VIRTUAL GATES FROM TRANSITION-LINE SLOPES

Conventions. An array has N dots and N plunger gates, gate i belonging to dot i. The elementary charge is e > 0, so an electron carries −e. Dot i holds nᵢ electrons. Energies are measured from the electrochemical potential of the grounded reservoirs. All conductors other than the plungers stay at fixed voltage, which adds constants to the dot energies and is left out below. Capacitances and confinement energies do not depend on the gate voltages in the range considered. The symbol δ marks a small change, and kT is the thermal energy.

PROBLEM 1. Lever arms from capacitances

The dot charges Qᵢ, dot potentials φᵢ and gate voltages Vⱼ obey Q = Cφ − GV. Here C is the symmetric, invertible dot capacitance matrix and G holds the dot-gate capacitances. Find the energy μᵢ needed to add the nᵢ-th electron to dot i, and its dependence on the gate voltages.

Solution.
Solving for the potentials gives φ = C⁻¹(Q + GV). At fixed V, the work done in charging the dots is the integral of Σᵢ φᵢ dQᵢ. Because C⁻¹ is symmetric, this integral does not depend on the order of charging:

U = ½ QᵀC⁻¹Q + QᵀC⁻¹GV.

Set Q = −en and define the lever-arm matrix

A = C⁻¹G.

Then

U(n) = ½ e² nᵀC⁻¹n − e nᵀAV.

The addition energy is U(n) minus its value with one electron fewer on dot i, plus the confinement energy εᵢ of the added electron:

μᵢ = εᵢ + e² [Σₖ (C⁻¹)ᵢₖ nₖ − ½ (C⁻¹)ᵢᵢ] − e Σⱼ Aᵢⱼ Vⱼ.

At fixed occupations, therefore,

δμᵢ = −e Σⱼ Aᵢⱼ δVⱼ.

The elements of A are dimensionless. A positive Aᵢⱼ means that a more positive gate j lowers the electron energy on dot i. 

PROBLEM 2. What the slopes fix

The addition line of dot i is the set of gate voltages with μᵢ = 0 at fixed occupations of the other dots. Let Aᵢᵢ ≠ 0.
(a) Find the slope of this line when Vᵢ is plotted vertically and Vⱼ horizontally.
(b) Show which part of A is fixed by the slopes of all addition lines.

Solution.
(a) Along the line δμᵢ = 0, and the two swept gates alone change. Hence Aᵢᵢ δVᵢ + Aᵢⱼ δVⱼ = 0, and

dVᵢ/dVⱼ = −Aᵢⱼ/Aᵢᵢ.

Define the cross-talk ratio rᵢⱼ = Aᵢⱼ/Aᵢᵢ. It is minus the slope with the dot's own plunger on the vertical axis. If the axes are exchanged, the slope is the reciprocal, −1/rᵢⱼ, for rᵢⱼ ≠ 0.

(b) The N − 1 slopes of dot i against the other gates give all rᵢⱼ with j ≠ i, and rᵢᵢ = 1 by definition. With aᵢ = Aᵢᵢ, row i of A is aᵢ times row i of R, where R is the matrix of the rᵢⱼ. For the whole array

A = DR,  D = diag(a₁, …, a_N).

The slopes thus determine R. They do not determine D: multiplying row i of A by any nonzero factor leaves every ratio Aᵢⱼ/Aᵢₖ unchanged, and with it the slope of the addition line of dot i in every gate plane. One unknown factor per dot remains.

PROBLEM 3. Inverting the row-normalised matrix

Let R be invertible.
(a) Show that the columns of R⁻¹ are gate combinations that each move one dot potential alone.
(b) Show that each combination is unique up to its length.
(c) Write out the case N = 2 and interpret it in the gate plane.

Solution.
(a) Introduce virtual gate voltages u = RV, so that δV = R⁻¹δu. Insert this in the result of Problem 1:

δμ = −eA δV = −eDRR⁻¹ δu = −eD δu,

or, dot by dot, δμᵢ = −e aᵢ δuᵢ.

Changing uₖ alone moves μₖ alone. The required real gate steps are column k of R⁻¹ times δuₖ. The unknown D does not enter these steps; it enters the size of the energy shift.

(b) A combination that leaves every dot except k at rest must satisfy (R δV)ᵢ = 0 for all i ≠ k. Then R δV is a multiple of the k-th unit vector, and δV is the same multiple of column k of R⁻¹.

(c) For two dots

R⁻¹ = 1/(1 − r₁₂r₂₁) × [[1, −r₁₂], [−r₂₁, 1]].

Virtual gate 1 changes V₁ and V₂ in the ratio 1 : −r₂₁. This is the direction of the addition line of dot 2, along which μ₂ is constant. Likewise virtual gate 2 runs along the addition line of dot 1. In the plane of u₁ and u₂ the addition lines are therefore parallel to the axes.

PROBLEM 4. One energy calibration per dot

Dot i exchanges electrons with a reservoir at temperature T, while the occupations of the other dots stay fixed. Two charge states matter, nᵢ − 1 and nᵢ, with g the ratio of the degeneracy of the second to that of the first. Tunnel broadening is left out of the model. A charge sensor records the probability p of the state nᵢ while Vᵢ alone is swept. Obtain aᵢ from the full width at half maximum wᵢ of the peak in |dp/dVᵢ|.

Solution.
With x = μᵢ/kT, the statistical weights of the two states are in the ratio 1 : g exp(−x), so

p = g/(g + eˣ),
−dp/dx = 1/[4 cosh²((x − ln g)/2)].

The peak height is 1/4, at x = ln g. Half of it is reached where cosh²((x − ln g)/2) = 2, which means

x − ln g = ±2 ln(1 + √2).

The full width in x is 4 ln(1 + √2), whatever the value of g. A sweep of Vᵢ alone gives |δx| = e|aᵢ| |δVᵢ|/kT. For aᵢ > 0,

aᵢ = 4 ln(1 + √2) kT/(e wᵢ).

One width per dot supplies the missing diagonal matrix D. The degeneracy shifts the peak to μᵢ = kT ln g. This is a constant energy along the line, so the slopes of Problem 2 are unchanged.

PROBLEM 5. A cross-check from the interdot line

On the interdot line of dots 1 and 2, moving one electron from one dot to the other costs no energy. Let m = dV₂/dV₁ be its slope, with V₂ vertical and the other gates fixed. Derive a₂/a₁ from m and the cross-talk ratios. Take r₁₂r₂₁ ≠ 1 and a₂ ≠ a₁r₁₂.

Solution.
The two charge states have equal energy when the last electron has the same addition energy on either dot. Along the line δμ₁ = δμ₂, which gives

a₁(δV₁ + r₁₂ δV₂) = a₂(r₂₁ δV₁ + δV₂).

Dividing by δV₁ leads to

m = (a₁ − a₂r₂₁)/(a₂ − a₁r₁₂)

and, solved for the ratio,

a₂/a₁ = (1 + m r₁₂)/(m + r₂₁).

The denominator equals a₁(1 − r₁₂r₂₁)/(a₂ − a₁r₁₂) and is nonzero under the stated conditions.

An interdot slope therefore contains information that addition-line slopes lack: the ratio of two energy scales. If N − 1 such lines connect all dots, one absolute calibration fixes the whole of D. With addition-line slopes alone, one calibration per dot is needed.

PROBLEM 6. The inverse for a uniform chain

In a linear chain let rᵢⱼ = c for nearest neighbours, with 0 < c < 1/2, and rᵢⱼ = 0 for more distant gates. Find R⁻¹ and show how the gate corrections fall off along the chain.

Solution.
Column k of R⁻¹, with entries vᵢ, obeys

c vᵢ₋₁ + vᵢ + c vᵢ₊₁ = 1 for i = k, and 0 otherwise,

with v₀ = v_(N+1) = 0. Define

q = [1 − √(1 − 4c²)]/(2c).

Then 0 < q < 1 and c(q + 1/q) = 1. Away from i = k, the equation is solved by (−q)^i and (−q)^(−i). With

s(m) = q^(−m) − q^m,

the combination that vanishes at the left end is (−1)^i s(i), and the one that vanishes at the right end is (−1)^i s(N+1−i). Joining them at i = k gives

vᵢ = B (−1)^(i−k) s(i) s(N+1−k)  for i ≤ k,
vᵢ = B (−1)^(i−k) s(k) s(N+1−i)  for i ≥ k.

The equation at i = k fixes B. Using s(k) = c[s(k+1) + s(k−1)], it becomes

Bc [s(k+1) s(N+1−k) − s(k) s(N−k)] = 1.

Multiplying out the powers of q shows that the bracket equals s(1) s(N+1). Hence B = 1/[c s(1) s(N+1)], and

(R⁻¹)ᵢₖ = (−1)^(i−k) s(min(i,k)) s(N+1−max(i,k)) / [c s(1) s(N+1)].

The signs alternate: the neighbours are stepped against the target gate, the next neighbours with it. Going outward from dot k, successive magnitudes have the ratio

s(m−1)/s(m) = q (1 − q^(2m−2))/(1 − q^(2m)) < q.

Each further gate thus needs a correction smaller than q times the preceding one. The corrections reach beyond the nearest neighbours although the cross-talk itself does not.

PROBLEM 7. Six silicon dots

A model of a linear six-dot silicon array has a nearest-neighbour cross-talk ratio of 30 percent. Cross-talk from more distant gates is assumed to be zero. At an electron temperature of 0.2 K, the given thermal widths of the addition lines, measured as in Problem 4, are:

dot 1: 0.550 mV
dot 2: 0.600 mV
dot 3: 0.620 mV
dot 4: 0.580 mV
dot 5: 0.650 mV
dot 6: 0.600 mV

(a) State the slopes and compute R⁻¹.
(b) Compare virtual gate 3 with a correction that merely subtracts the measured ratios from the neighbouring gates.
(c) Find the lever arms and the gate steps that lower μ₃ by 0.5 meV with the other five potentials at rest.
(d) Predict the slope of the interdot line of dots 3 and 4.

Solution.
(a) With the dot's own plunger vertical, each nearest-neighbour slope is −0.30; against more distant gates the slope is zero. Problem 6 applies with N = 6 and q = 0.333. The inverse R⁻¹, with real gates as rows and virtual gates as columns, is:

        u₁       u₂       u₃       u₄       u₅       u₆
V₁   1.111   -0.370   0.123   -0.041   0.014   -0.004
V₂   -0.370   1.235   -0.411   0.137   -0.045   0.014
V₃   0.123   -0.411   1.248   -0.416   0.137   -0.041
V₄   -0.041   0.137   -0.416   1.248   -0.411   0.123
V₅   0.014   -0.045   0.137   -0.411   1.235   -0.370
V₆   -0.004   0.014   -0.041   0.123   -0.370   1.111

(b) Write R = 1 + cK, where K has ones between nearest neighbours and zeros elsewhere. Subtracting the measured ratios means using 1 − cK in place of R⁻¹. The result is

R(1 − cK) = 1 − c²K².

For a unit step meant for dot 3, the virtual voltage u₃ changes by 1 − 2c² = 0.82, while u₁ and u₅ each change by −c² = -0.09. Dots 2 and 4 stay at rest, but dots 1 and 5 do not. Column u₃ of the table removes these residual shifts and gives u₃ its full step.

Replacing R⁻¹ by 1 − cK is tested in the figure for other cross-talk ratios: it shows the steps of gates 4, 5 and 6 per unit step of u₃ in the six-dot chain, with the array of this problem marked at c = 30 percent. For small c the full step of gate 4 follows the subtracted ratio −c, but it grows faster as c increases. Gates 5 and 6, which the subtraction leaves untouched, then need growing steps of opposite sign.

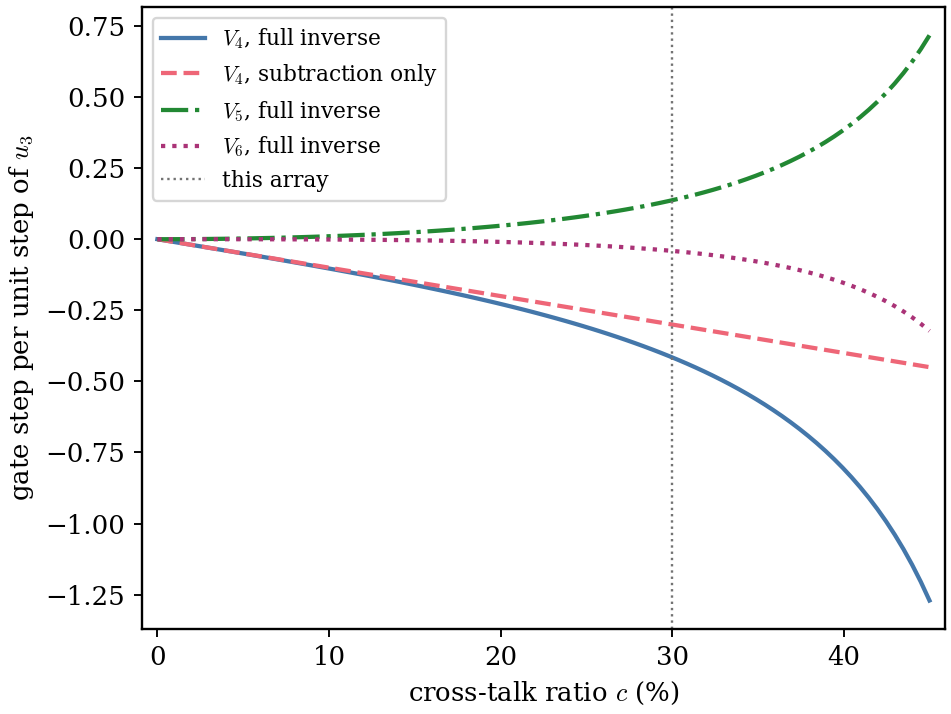

(c) The widths give the lever arms

a₁ = 0.110, a₂ = 0.101, a₃ = 0.0980,
a₄ = 0.105, a₅ = 0.0935, a₆ = 0.101.

Lowering μ₃ by ΔE requires δu₃ = ΔE/(e a₃) = 5.10 mV. Multiplying column u₃ by this value gives the real gate steps:

δV₁ = 0.630 mV
δV₂ = −2.10 mV
δV₃ = 6.37 mV
δV₄ = −2.12 mV
δV₅ = 0.699 mV
δV₆ = −0.210 mV

If plunger 3 alone were stepped by δu₃, μ₃ would fall by the same 0.5 meV, but μ₂ would fall by 0.155 meV and μ₄ by 0.160 meV.

(d) Problem 5, applied to dots 3 and 4 with V₄ vertical, gives

m = (a₃ − c a₄)/(a₄ − c a₃) = 0.883.

A measured slope equal to this value confirms the ratio a₄/a₃ = 1.07 obtained from the two widths. It does not test a common factor in all the lever arms, such as an error in T, because m depends on their ratio alone.

The slopes have supplied the directions of all six virtual gates, and the six widths have supplied their energy scales.